\textbf{Student:} The exercise gives four focus readings for an ArF image of a line grating, dry and under water, and asks for the refractive index of the liquid. If immersion multiplies the depth of focus by the index, why not divide one depth by the other and stop?

\textbf{Lecturer:} Because that factor is the limit for coarse pitch, as we shall derive. State the data first.

\textbf{Student:} The vacuum wavelength is $\lambda=193$~nm, taken as free of error. The pitch at the wafer is $p=220$~nm, with standard uncertainty $\sigma_p=0.5$~nm. A sensor is stepped through focus to find the nearest position on each side of best focus at which the image component of period $p$ vanishes. The readings are made for the exercise and rounded to the nanometre:

\begin{center}
\begin{tabular}{lccc}
 & lower zero (nm) & upper zero (nm) & separation $W$ (nm)\\
\hline
dry (d) & $-85$ & $110$ & $195$\\
wet (w) & $-152$ & $188$ & $340$
\end{tabular}
\end{center}

Each reading has standard uncertainty $\sigma=1$~nm, rounding included, and all errors are independent. The stage is uncalibrated: at true position $z$ it reads $\kappa z$ plus an offset. The unknown scale $\kappa>0$ is the same in both runs, while the offsets may differ.

\textbf{Lecturer:} The offsets cancel in the separations, leaving two data for two unknowns, $\kappa$ and the index $n$. Here is the model. A symmetric grating is lit coherently on axis, with the electric field parallel to the lines, so the fields add as scalars. A symmetric pupil passes the orders $0$ and $\pm1$ and no others. The image forms in a homogeneous, lossless medium, of index $1$ when dry and $n>1$ when wet, and the sensor does not disturb the field. Define
\begin{equation}
s=\frac{\lambda}{p}<1,\qquad a=\sqrt{1-s^2},\qquad b=\sqrt{n^2-s^2}.
\end{equation}
The pitch fixes the transverse wavenumbers of the first orders at $\pm K$, with $K=2\pi/p$, in either medium. In the liquid the axial wavenumber is therefore $2\pi n/\lambda$ for order zero and $2\pi b/\lambda$ for the first orders. With time factor $e^{-i\omega t}$ and a common phase removed, the field is
\begin{equation}
E=A_0+2A_1e^{-i\varphi}\cos Kx,\qquad \varphi=\frac{2\pi z}{\lambda}(n-b).
\end{equation}
We take $A_0$ and $A_1$ positive, absorbing any constant phase between them into the origin of $z$, which defines best focus. Then
\begin{equation}
|E|^2=A_0^2+2A_1^2+4A_0A_1\cos\varphi\,\cos Kx+2A_1^2\cos 2Kx ,
\end{equation}
and the component of period $p$ varies as $\cos\varphi$. For the dry run, replace $n$ by $1$ and $b$ by $a$.

\textbf{Student:} But at my zeros that component has gone. Why should their separation say anything about a usable depth of focus?

\textbf{Lecturer:} Require the component to keep a fraction $f$ of its best-focus amplitude, with $0\le f<1$. That means $|\varphi|\le\arccos f$, so the full depths are
\begin{equation}
D_{\rm w}=\frac{\lambda\arccos f}{\pi(n-b)},\qquad D_{\rm d}=\frac{\lambda\arccos f}{\pi(1-a)}.
\label{eq:depth}
\end{equation}
Your zeros are the case $f=0$, for which $W=\kappa D$. Both $f$ and $\kappa$ cancel in the ratio, so $W_{\rm w}/W_{\rm d}$ is the gain for any such criterion:
\begin{equation}
G=\frac{D_{\rm w}}{D_{\rm d}}=\frac{1-\sqrt{1-s^2}}{n-\sqrt{n^2-s^2}}=\frac{n+b}{1+a}.
\label{eq:gain}
\end{equation}
The last form uses $(1-a)(1+a)=(n-b)(n+b)=s^2$. No expansion in angle has been made.

\textbf{Student:} My ratio is $G=1.744$. How do I know that it isn't close to $n$?

\textbf{Lecturer:} Differentiate the logarithm of \eqref{eq:gain}:
\begin{equation}
\frac{dG}{G}=\frac{dn}{b}+\left(\frac1a-\frac nb\right)\frac{ds}{s}.
\label{eq:diff}
\end{equation}
The bracket is positive, because $b^2-n^2a^2=s^2(n^2-1)>0$. At fixed $n$ the gain thus rises monotonically with $s$, from $n$ as $s\to0$ to $n+\sqrt{n^2-1}$ as $s\to1$. Here $s=0.8773$, and the ratio overestimates the index. To see by how much, invert \eqref{eq:gain}. Put $u=G(1+a)$, which is known from the data. Then $n+b=u$ and $n-b=s^2/u$, and the dry depth in \eqref{eq:depth} supplies the scale:
\begin{equation}
n=\frac12\left(u+\frac{s^2}{u}\right),\qquad \kappa=\frac{2(1-a)W_{\rm d}}{\lambda}.
\label{eq:inverse}
\end{equation}

\textbf{Student:} Couldn't a second index fit the same ratio?

\textbf{Lecturer:} No. By \eqref{eq:diff}, $G$ increases strictly with $n$. It equals $1$ at $n=1$ and grows without bound, so each $G>1$ belongs to one index above $1$.

\textbf{Student:} Then $a=0.4800$ and $u=2.580$ give $n=1.439$, $b=1.141$ and $\kappa=1.051$. The true separations of the zeros are 186~nm dry and 324~nm wet. My shortcut would have put the index 21\,\% too high. But how many of those digits survive the errors?

\textbf{Lecturer:} Propagate them to first order. Solve \eqref{eq:diff} for $dn$, using $G=W_{\rm w}/W_{\rm d}$ and $ds/s=-dp/p$. For the scale, use $d\ln(1-a)/d\ln s=s^2/[a(1-a)]=(1+a)/a$. This gives
\begin{equation}
\delta n=b\left(\frac{\delta W_{\rm w}}{W_{\rm w}}-\frac{\delta W_{\rm d}}{W_{\rm d}}\right)+P\,\frac{\delta p}{p},\qquad P=\frac ba-n,
\end{equation}
\begin{equation}
\frac{\delta\kappa}{\kappa}=\frac{\delta W_{\rm d}}{W_{\rm d}}-Q\,\frac{\delta p}{p},\qquad Q=\frac{1+a}{a}.
\end{equation}
Each separation is a difference of two independent readings, so its relative uncertainty is $\epsilon=\sqrt2\,\sigma/W$. With $\epsilon_p=\sigma_p/p$, the independent variances add:
\begin{equation}
\sigma_n^2=b^2(\epsilon_{\rm w}^2+\epsilon_{\rm d}^2)+P^2\epsilon_p^2,\qquad
\frac{\sigma_\kappa^2}{\kappa^2}=\epsilon_{\rm d}^2+Q^2\epsilon_p^2 .
\end{equation}

\textbf{Student:} I get $\epsilon_{\rm d}=0.73\,\%$, $\epsilon_{\rm w}=0.42\,\%$ and $\epsilon_p=0.23\,\%$, with $P=0.938$ and $Q=3.08$. The contributions to $\sigma_n$ are 0.0083 from the dry run, 0.0047 from the wet run and 0.0021 from the pitch. Altogether,
\begin{equation}
n=1.439\pm0.010,\qquad \kappa=1.051\pm0.011.
\end{equation}
So the run without any liquid contributes most to the error of the liquid's index! Why not discard it?

\textbf{Lecturer:} It contributes most because the same reading error falls on a shorter separation. Without it, though, you have one datum for two unknowns. Suppose you trusted the stage and set $\kappa=1$. Then \eqref{eq:depth} would give $n-b=\lambda/(2W_{\rm w})$ and hence $n=1.498$, which lies 6.0 times $\sigma_n$ above our result. The dry run removes that bias.

\textbf{Student:} Then $n$ and $\kappa$ share data. Can I treat their error bars as independent?

\textbf{Lecturer:} No. Multiply the two error expressions and average, so that products of independent errors drop out:
\begin{equation}
\operatorname{cov}(n,\kappa)=-\kappa\left(b\,\epsilon_{\rm d}^2+PQ\,\epsilon_p^2\right).
\end{equation}
The correlation coefficient is $\operatorname{cov}(n,\kappa)/(\sigma_n\sigma_\kappa)=-0.76$. It is negative because an overestimated dry separation raises $\kappa$ and lowers $n$, while an overestimated pitch does the reverse.

\textbf{Student:} I still object. Two parameters fitted to two numbers leave no residual, so what has tested the model?

\textbf{Lecturer:} The fit has not, and the index is that of our model for these made-up readings. One premise can be checked for consistency: $2s=1.755$ exceeds the inferred $n$, so the second orders cannot propagate in either medium. Another pitch provides a test. Take $p'=200$~nm, free of error, with the same three orders passed, and let $b'$ be the value of $b$ there. Equation \eqref{eq:gain} predicts the gain $G'$, and \eqref{eq:diff} gives its relative uncertainty as $\sigma_n/b'$:
\begin{equation}
G'=1.99\pm0.02.
\end{equation}
This lies between the present gain and the limit $n+\sqrt{n^2-1}=2.47$. If the gain were simply the index, it would stay at 1.74 at the new pitch, so a second pair of runs can tell the two descriptions apart.

How far does the gain depart from the index as the pitch shrinks? The plot shows $G$ against $s=\lambda/p$ at fixed $n=1.439$: it stays close to $n$ for coarse pitch, then climbs steeply towards $2.47$ as $s\to1$. Your ratio at $s=0.877$, through which the curve was fitted, already lies well above $n$, and the prediction for $p'$ at $s=0.965$ lies higher still.

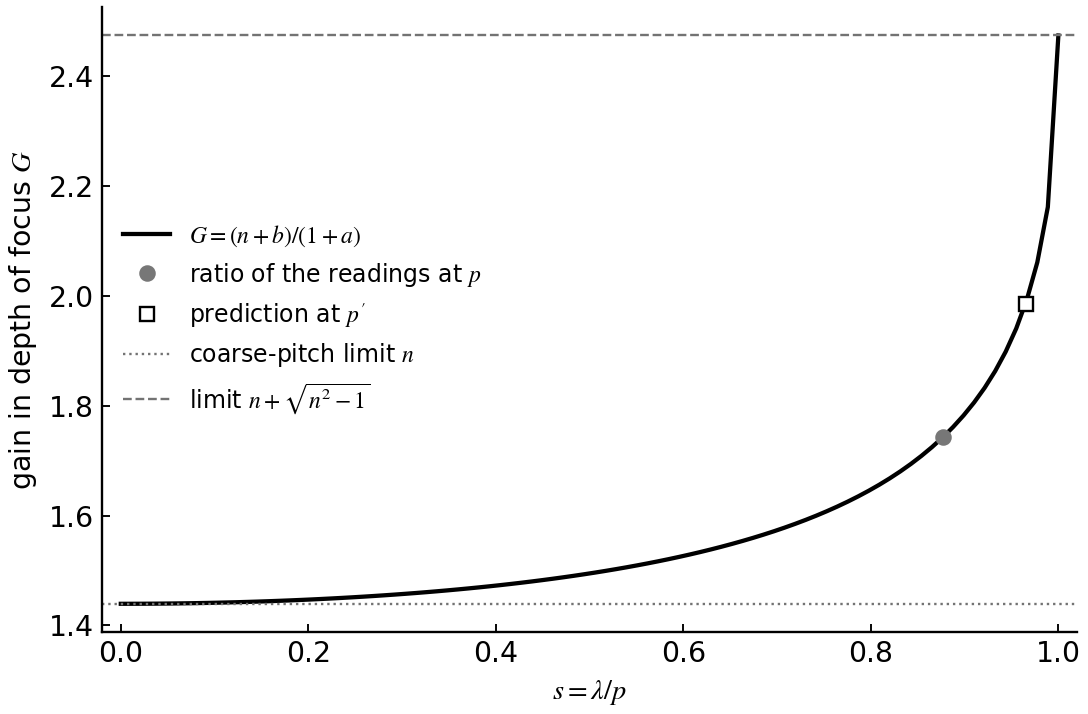

